# Domain wall of the Ginzburg-Landau functional: profile, tension and the exponent $\mu$

## Statement

### Premises

**P1. Functional.** A real order parameter $\phi$ with one component ($n=1$) in $d$ dimensions has the free energy

$$F[\phi]=\int d^dx\left[f(\phi)+\frac c2(\nabla\phi)^2\right],\qquad f(\phi)=\frac r2\phi^2+\frac u4\phi^4, \tag{1}$$

with $u>0$ and $c>0$. There is no external field. The numerical factors in (1) fix the meaning of $r$, $u$ and $c$ in all formulas below.

**P2. Temperature.** The coefficient $r=a(T-T_c)$ is linear in the temperature $T$, with $a>0$. The coefficients $a$, $u$ and $c$ do not depend on $T$. The system lies below $T_c$, so $r<0$. With the reduced temperature $t=(T_c-T)/T_c>0$, one has $|r|=aT_c\,t$.

**P3. Mean-field approximation.** The equilibrium state is the field that minimises $F$ under the boundary conditions, and its free energy is the minimum value.

**P4. Geometry.** The system is infinite along the coordinate $x$. In the other $d-1$ directions it is periodic, with cross-section $A$. The field is smooth. On every line parallel to the $x$ axis it tends to $-\phi_0$ as $x\to-\infty$ and to $+\phi_0$ as $x\to+\infty$, where $\pm\phi_0$ are the two minima of $f$.

The interfacial tension $\sigma$ is defined as the minimum, under these boundary conditions, of the excess free energy per unit area

$$\Gamma[\phi]=\frac1A\int d^dx\left[\Delta f(\phi)+\frac c2(\nabla\phi)^2\right],\qquad \Delta f(\phi)=f(\phi)-f(\phi_0). \tag{2}$$

### Results

Under P1 to P4 the following statements hold.

**Profile.** The minimising field is a flat wall,

$$\phi(x)=\phi_0\tanh\frac{x-x_0}{2\xi_-},\qquad \phi_0=\sqrt{\frac{|r|}{u}},\qquad \xi_-=\sqrt{\frac{c}{2|r|}}. \tag{3}$$

It is unique apart from its position $x_0$. The length $\xi_-$ is the correlation length of the ordered phase.

**Tension.** The free energy of the wall per unit area is

$$\sigma=\int_{-\phi_0}^{\phi_0}\sqrt{2c\,\Delta f(\phi)}\;d\phi=\frac{2\sqrt2}{3}\,\frac{c^{1/2}|r|^{3/2}}{u}. \tag{4}$$

The gradient term and the local term $\Delta f$ each supply one half of it.

**Exponent.** The exponent $\mu$ is defined by $\sigma\propto t^{\mu}$ as $t\to0$. For every $d$,

$$\sigma=\sigma_0\,t^{3/2},\qquad \sigma_0=\frac{2\sqrt2}{3}\,\frac{c^{1/2}(aT_c)^{3/2}}{u},\qquad \mu=\frac32. \tag{5}$$

**Fluctuations.** Let P3 be relaxed to admit Gaussian fluctuations about a uniform domain. The variance of $\phi$ averaged over a cube of side $\xi_-$, divided by $\phi_0^2$, is then smaller than $\frac23\,G$, where

$$G=\frac{k_BT}{\sigma\,\xi_-^{\,d-1}} \tag{6}$$

and $k_B$ is the Boltzmann constant.

## Proof

### 1. Uniform states and the barrier between them

The gradient term in (1) is non-negative and vanishes for a constant field. The bulk equilibrium states are therefore the minima of $f$. For $r<0$ the condition

$$\frac{df}{d\phi}=\phi\,(r+u\phi^2)=0$$

has three roots, $\phi=0$ and $\phi=\pm\phi_0$ with $\phi_0^2=|r|/u$. The curvature is $d^2f/d\phi^2=r+3u\phi^2$. At $\phi=0$ it equals $r$ and is negative, so this root is a maximum. At the other two roots

$$\left.\frac{d^2f}{d\phi^2}\right|_{\pm\phi_0}=-|r|+3|r|=2|r|>0. \tag{7}$$

They are the minima, and they have the common value

$$f(\pm\phi_0)=-\frac{r^2}{2u}+\frac{r^2}{4u}=-\frac{r^2}{4u}.$$

Since the two domains have the same free-energy density, the quantity subtracted in (2) does not depend on how the volume is divided between them. No dividing surface has to be chosen to define $\sigma$.

Inserting $r=-u\phi_0^2$ turns the excess density into a perfect square:

$$\Delta f=\frac u4\phi^4-\frac u2\phi_0^2\phi^2+\frac u4\phi_0^4=\frac u4\left(\phi_0^2-\phi^2\right)^2. \tag{8}$$

A continuous field that passes from $-\phi_0$ to $+\phi_0$ has to cross $\phi=0$. There the excess density takes the barrier value

$$f_b=\Delta f(0)=\frac{r^2}{4u}. \tag{9}$$

### 2. The equation for a flat wall

This section and the next three treat fields that depend on $x$ alone. Section 6 shows that no other field has a lower free energy. With a prime for $d/dx$, (2) becomes

$$\Gamma[\phi]=\int_{-\infty}^{\infty}\left[\Delta f(\phi)+\frac c2\phi'^2\right]dx. \tag{10}$$

Change $\phi$ by a small smooth function $\delta\phi$ that vanishes outside a finite interval, so that the boundary conditions are kept. To first order,

$$\delta\Gamma=\int\left[\frac{df}{d\phi}\,\delta\phi+c\,\phi'\,\delta\phi'\right]dx=\int\left[\frac{df}{d\phi}-c\,\phi''\right]\delta\phi\,dx.$$

The second form follows by partial integration, with no boundary term because $\delta\phi$ vanishes at the ends. A minimum requires $\delta\Gamma=0$ for every such $\delta\phi$. The bracket must then vanish, which gives the Euler-Lagrange equation

$$c\,\phi''=\frac{df}{d\phi}=-|r|\,\phi+u\,\phi^3. \tag{11}$$

The length $\xi_-$ follows from the behaviour of (11) near a bulk state. Put $\phi=\phi_0+\eta$ and keep the terms linear in $\eta$. By (7),

$$c\,\eta''=2|r|\,\eta,\qquad \eta\propto e^{\pm x/\xi_-},\qquad \xi_-^2=\frac{c}{2|r|}. \tag{12}$$

A small disturbance of the ordered phase thus decays over the distance $\xi_-$.

### 3. The first integral

Multiply (11) by $\phi'$. The left side becomes the derivative of $c\phi'^2/2$. The right side becomes the derivative of $\Delta f(\phi(x))$, because $f$ and $\Delta f$ differ by a constant. Hence

$$\frac c2\phi'^2-\Delta f(\phi)=K,$$

with $K$ independent of $x$.

The boundary conditions fix $K$. As $x\to\infty$, $\phi\to\phi_0$ and $\Delta f\to0$, so $c\phi'^2/2$ tends to $K$. A non-zero limit of the slope would make $|\phi|$ grow without bound, contrary to P4. Therefore $K=0$, and

$$\frac c2\phi'^2=\Delta f(\phi). \tag{13}$$

The gradient term and the local term are equal at every point of the wall.

It remains to fix the sign of $\phi'$. Suppose that $\phi'$ vanished at some finite $x$. By (13) and (8), $\phi$ would equal $\phi_0$ or $-\phi_0$ there. The right side of (11) is a polynomial in $\phi$, so the uniqueness theorem for ordinary differential equations applies. The solution with that value and zero slope is the constant one, which violates one of the two boundary conditions. Thus $\phi'$ has no zero. Since $\phi$ runs from $-\phi_0$ to $+\phi_0$, the slope is positive everywhere and $|\phi|<\phi_0$. The positive root of (13) is

$$\phi'=\sqrt{\frac{2\,\Delta f}{c}}=\sqrt{\frac{u}{2c}}\left(\phi_0^2-\phi^2\right). \tag{14}$$

### 4. The profile

Introduce $m=\phi/\phi_0$, which lies between $-1$ and $1$. The coefficient that appears when (14) is divided by $\phi_0$ is

$$\phi_0\sqrt{\frac{u}{2c}}=\sqrt{\frac{|r|}{2c}}=\frac{1}{2\xi_-}.$$

Equation (14) therefore reads

$$m'=\frac{1-m^2}{2\xi_-}. \tag{15}$$

The function $m$ increases monotonically, so it has a single zero, which is called $x_0$. Separating the variables and integrating from this point gives

$$\int_0^m\frac{d\tilde m}{1-\tilde m^2}=\operatorname{artanh}m=\frac{x-x_0}{2\xi_-}.$$

Solving for $m$ yields (3). The constant $x_0$ is free because the functional is unchanged by a translation along $x$. From here on $x_0=0$.

The profile does solve the second-order equation (11). Differentiating (15) gives $m''=-mm'/\xi_-=-m(1-m^2)/(2\xi_-^2)$. With $c/(2\xi_-^2)=|r|$ it follows that $c\phi''=-|r|\phi_0\,m(1-m^2)$. The right side of (11) has the same value, since $u\phi_0^2=|r|$.

The approach to the bulk value is

$$\phi_0-\phi(x)=\frac{2\phi_0}{e^{x/\xi_-}+1},$$

which goes over into $2\phi_0e^{-x/\xi_-}$ for $x\gg\xi_-$. The denominator $2\xi_-$ in the argument of the hyperbolic tangent is thus the one that makes the tail decay with the length $\xi_-$ of (12).

The wall width $w$ is defined here as the total change of $\phi$ divided by the slope at the centre. By (15) this slope is $\phi_0/(2\xi_-)$, so

$$w=\frac{2\phi_0}{\phi'(0)}=4\xi_-. \tag{16}$$

### 5. The tension

By (13) the two terms of (10) are equal, so each supplies half of the tension, and their sum is $c\phi'^2$. Because $\phi$ is monotonic, it can replace $x$ as the variable of integration. With (14),

$$\sigma=\int_{-\infty}^{\infty}c\,\phi'^2\,dx=\int_{-\phi_0}^{\phi_0}c\,\phi'\,d\phi=\int_{-\phi_0}^{\phi_0}\sqrt{2c\,\Delta f}\;d\phi.$$

This is the first form in (4). It gives the tension from $\Delta f$ without use of the explicit profile. Inserting (8),

$$\sigma=\sqrt{\frac{cu}{2}}\int_{-\phi_0}^{\phi_0}\left(\phi_0^2-\phi^2\right)d\phi=\sqrt{\frac{cu}{2}}\left(2\phi_0^3-\frac23\phi_0^3\right)=\frac43\sqrt{\frac{cu}{2}}\;\phi_0^3. \tag{17}$$

With $\phi_0^3=|r|^{3/2}/u^{3/2}$ and $4/(3\sqrt2)=2\sqrt2/3$, this is the second form in (4).

The profile shows where this free energy resides. The excess density, gradient term included, is

$$2\,\Delta f=2f_b\,(1-m^2)^2=\frac{2f_b}{\cosh^4(x/2\xi_-)}.$$

By (15), $dx=2\xi_-\,dm/(1-m^2)$. The slab $|x|<X$, at whose faces $m=\pm M$ with $M=\tanh(X/2\xi_-)$, therefore contains the free energy per unit area

$$4f_b\,\xi_-\int_{-M}^{M}(1-m^2)\,dm=\frac{16}{3}f_b\,\xi_-\cdot\frac{3M-M^3}{2}. \tag{18}$$

For $X\to\infty$ the last factor tends to 1. Using (9), $\phi_0^2=|r|/u$ and $c=2|r|\xi_-^2$ in turn gives three equivalent forms of (4):

$$\sigma=\frac{16}{3}f_b\,\xi_-=\frac43|r|\,\phi_0^2\,\xi_-=\frac{2c\,\phi_0^2}{3\xi_-}. \tag{19}$$

A slab of thickness $w$ has $X=2\xi_-$ and $M=\tanh1$. By (18) it holds 92.2 % of the tension.

### 6. The wall is the absolute minimum

So far (3) has been shown to be stationary among flat profiles. Now let $\phi$ be any field allowed by P4, not necessarily flat or monotonic. Define, for all real $\phi$,

$$g(\phi)=\sqrt{\frac{u}{2c}}\left(\phi_0^2-\phi^2\right),\qquad W(\phi)=\sqrt{\frac{cu}{2}}\left(\phi_0^2\phi-\frac{\phi^3}{3}\right).$$

These functions satisfy $cg^2/2=\Delta f$ and $dW/d\phi=cg$. Write $\nabla_\perp$ for the gradient in the directions perpendicular to $x$. Completing the square gives

$$\Delta f+\frac c2(\nabla\phi)^2=\frac c2(\nabla_\perp\phi)^2+\frac c2\left(\partial_x\phi-g\right)^2+\partial_xW(\phi).$$

Along each line parallel to the $x$ axis the last term integrates to $W(\phi_0)-W(-\phi_0)$. This difference equals $\tfrac43\sqrt{cu/2}\,\phi_0^3$, the value (17). Denoting that value by $\sigma$ as before,

$$\Gamma[\phi]=\sigma+\frac1A\int d^dx\,\frac c2\left[(\nabla_\perp\phi)^2+\left(\partial_x\phi-g\right)^2\right]\ge\sigma. \tag{20}$$

Equality requires both squares to vanish everywhere. The first condition makes the wall flat. The second is equation (14), whose solutions with the boundary values of P4 are the profiles (3). Hence (3) is the absolute minimum of $\Gamma$, it is unique up to translation, and (4) is the tension as defined by (2).

### 7. The exponent

By P2 the temperature enters through $|r|=aT_c\,t$ and through no other coefficient. Substitution in (3), (9) and (4) gives

$$\phi_0=\sqrt{\frac{aT_c}{u}}\;t^{1/2},\qquad \xi_-=\xi_0\,t^{-1/2},\qquad f_b=\frac{(aT_c)^2}{4u}\,t^2,\qquad \sigma=\sigma_0\,t^{3/2},$$

where $\xi_0=\sqrt{c/(2aT_c)}$ and $\sigma_0$ is the amplitude in (5). The dimension $d$ appears in none of these expressions. This proves $\mu=3/2$ for every $d$.

Define the exponents $\beta$, $\nu$ and $\alpha$ by $\phi_0\propto t^\beta$, $\xi_-\propto t^{-\nu}$ and $f_b\propto t^{2-\alpha}$. Their values here are $\beta=1/2$, $\nu=1/2$ and $\alpha=0$. The first and last forms of (19) then give two relations between exponents:

$$\mu=2-\alpha-\nu,\qquad \mu=2\beta+\nu. \tag{21}$$

Both give $3/2$. According to the first, the tension is the barrier density times a length of the order of the wall width. The barrier falls as $t^2$ while the width grows as $t^{-1/2}$, so their product vanishes at $T_c$ although the wall becomes infinitely wide.

### 8. Gaussian fluctuations and the tension

In this section P3 is replaced by the Gaussian approximation: fields have the weight $e^{-F/k_BT}$, with $F$ expanded to second order about a uniform domain. Take a periodic volume $V$ that is large in all directions, and write

$$\phi=\phi_0+\eta,\qquad \eta(\mathbf x)=V^{-1/2}\sum_{\mathbf k}\eta_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf x},\qquad \eta_{-\mathbf k}=\eta_{\mathbf k}^*.$$

The linear term vanishes at the minimum. By (7), the quadratic term is

$$F_2=\frac12\sum_{\mathbf k}\left(2|r|+ck^2\right)|\eta_{\mathbf k}|^2.$$

Each pair $\pm\mathbf k$ appears twice in the sum and carries two real variables, the real and imaginary parts of $\eta_{\mathbf k}$. The equipartition theorem assigns $k_BT/2$ to each of them, so

$$S(k)=\langle|\eta_{\mathbf k}|^2\rangle=\frac{k_BT}{2|r|\,(1+k^2\xi_-^2)}. \tag{22}$$

The correlation function $\langle\eta(\mathbf x)\eta(0)\rangle$ is the Fourier transform of $S$. Integrating it over the directions perpendicular to $x$ selects wave vectors along $x$ and leaves

$$\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,S(k)\,e^{ikx}=\frac{k_BT}{4|r|\,\xi_-}\,e^{-|x|/\xi_-},$$

by the residue at $k=\pm i/\xi_-$. The length that governs the tail of the wall is therefore the correlation length of the ordered phase, as stated.

Let $\bar\eta$ be the average of $\eta$ over a cube of side $\xi_-$. In terms of $\mathbf q=\mathbf k\,\xi_-$, this averaging multiplies each Fourier amplitude by the product of the factors $\sin(q_j/2)/(q_j/2)$. From (22),

$$\langle\bar\eta^2\rangle=\frac{k_BT}{2|r|\,\xi_-^{\,d}}\,C_d,\qquad C_d=\int\frac{d^dq}{(2\pi)^d}\,\frac{1}{1+q^2}\prod_{j=1}^d\left[\frac{\sin(q_j/2)}{q_j/2}\right]^2.$$

The number $C_d$ does not depend on temperature. Without the factor $1/(1+q^2)$ the integral would equal 1, by Parseval's theorem for the unit cube. Hence $0<C_d<1$. The second form of (19) gives $2|r|\phi_0^2\xi_-=3\sigma/2$, so

$$\frac{\langle\bar\eta^2\rangle}{\phi_0^2}=\frac23\,C_d\,G<\frac23\,G, \tag{23}$$

with $G$ defined by (6). The relative fluctuation is small when a piece of wall of area $\xi_-^{\,d-1}$ costs much more than $k_BT$.

The powers of $t$ found in section 7 give

$$G=G_0\,(1-t)\,t^{(d-4)/2},\qquad G_0=\frac{k_BT_c}{\sigma_0\,\xi_0^{\,d-1}}, \tag{24}$$

because $(d-1)\nu-\mu=(d-4)/2$. For $d>4$ the relative variance (23) vanishes as $t\to0$. For $d<4$ it grows without bound, so the assumption of small fluctuations about the minimum is not self-consistent in that limit. At $d=4$ the quantity $G$ tends to a non-zero constant, and the mean-field exponents satisfy the Widom relation $\mu=(d-1)\nu$.

## Illustration: a 180° wall in a model uniaxial ferroelectric

Consider a model ferroelectric memory oxide in $d=3$ with a single polar axis $z$. The order parameter is the polarisation $P$ along this axis, and SI units are used. The other components of the polarisation and the elastic strain are not variables of the model. The two domains $P=\pm P_0$ have antiparallel polarisations and are separated by a 180° wall. The wall normal $x$ is perpendicular to the polar axis, and the sample is periodic along $y$ and $z$, with no applied field and no free charge.

A polarisation field carries the bound charge density $-\nabla\cdot\mathbf P=-\partial P/\partial z$, whose electric field adds a non-negative energy to (1). For the profile (3), $P$ depends on $x$ alone, so this charge and its field vanish. The profile thus minimises both (2) and the added energy, and (3) and (4) apply with $\phi=P$ and $\phi_0=P_0$.

The following parameters are assumed, and all values derived from them belong to the model:

- $T_c$ = 700 K
- $a$ = 10⁶ J m C⁻² K⁻¹
- $u$ = 2 × 10⁹ J m⁵ C⁻⁴
- $c$ = 10⁻⁹ J m³ C⁻²

At $T$ = 300 K, P2 gives $|r|$ = 4.00 × 10⁸ J m C⁻². From (3), the spontaneous polarisation is $P_0$ = 0.447 C/m² and the correlation length is $\xi_-$ = 1.12 nm. The wall width (16) is $w$ = 4.47 nm, and the barrier (9) is $f_b$ = 2.00 × 10⁷ J/m³.

Equation (4) gives the tension $\sigma$ = 119 mJ/m². Numerical integration of (10) over the profile (3) gives the same value, 119 mJ/m². A piece of wall of area $\xi_-^2$ costs 0.930 eV, or 36.0 times $k_BT$.

In the table, $T_c-T$ is divided by 4 from each row to the next. The last column is the bound (23) on the relative variance.

| $T$ (K) | $t$ | $P_0$ (C/m²) | $\xi_-$ (nm) | $w$ (nm) | $\sigma$ (mJ/m²) | $\frac23\,G$ |
|---|---|---|---|---|---|---|
| 300 | 0.571 | 0.447 | 1.12 | 4.47 | 119 | 0.0185 |
| 600 | 0.143 | 0.224 | 2.24 | 8.94 | 14.9 | 0.0741 |
| 675 | 0.0357 | 0.112 | 4.47 | 17.9 | 1.86 | 0.167 |

At each step the polarisation is halved, the width is doubled, and the tension is divided by $4^{3/2}=8$, as $\mu=3/2$ requires. The relative variance stays below $1/5$ in all three rows.

The polarisation $P(x)=P_0\tanh(x/2\xi_-)$ across the wall is plotted for the three temperatures of the table, with $a$, $u$ and $c$ held fixed. From 300 K to 675 K the bulk value $P_0$ falls from 0.447 to 0.112 C/m², while the width $w$ grows from 4.47 to 17.9 nm. Both changes lower the tension, which by (19) is $\sigma=2cP_0^2/(3\xi_-)$.

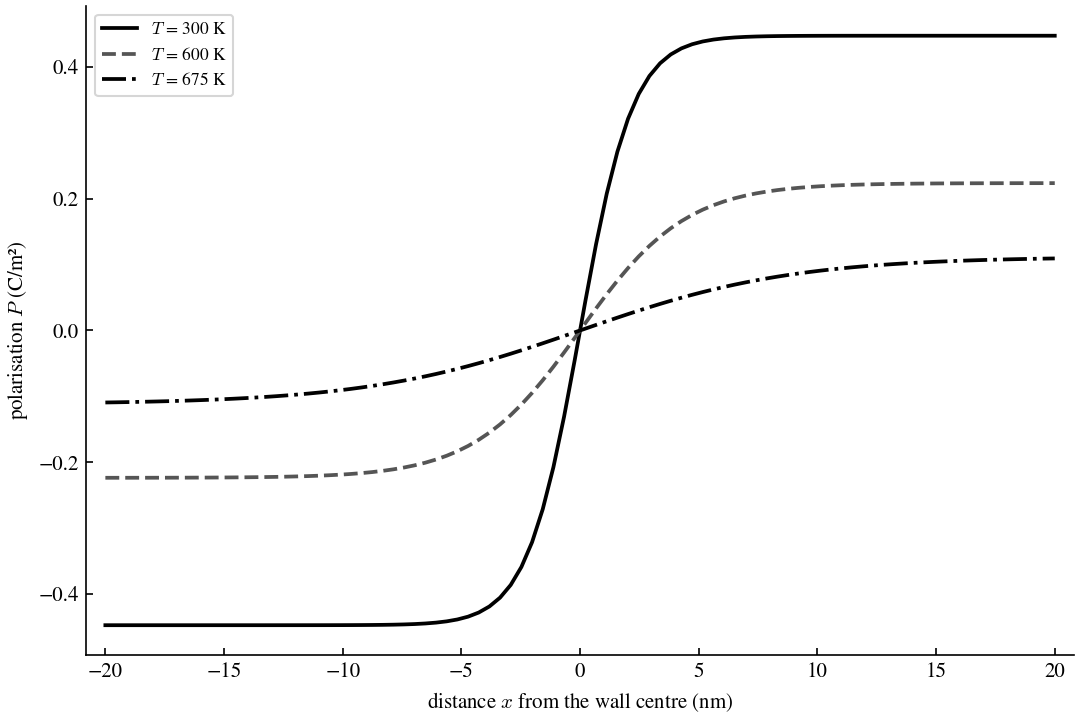

The amplitudes of the model are $\sigma_0$ = 276 mJ/m² and $\xi_0$ = 0.845 nm, which give $G_0$ = 0.0490. For $d=3$, (24) reads $G=G_0(1-t)/\sqrt t$ and decreases monotonically with $t$. The condition $G=1$ is a quadratic equation for $\sqrt t$, with the positive root

$$\sqrt{t_G}=\frac{\sqrt{1+4G_0^2}-1}{2G_0}.$$

This gives $t_G$ = 0.00239, or $T_c-T$ = 1.67 K. At all lower temperatures a piece of the model's wall of area $\xi_-^2$ costs more than $k_BT$, and for $t\gg t_G$ the Gaussian fluctuations of the polarisation averaged over a correlation volume are small compared with $P_0$.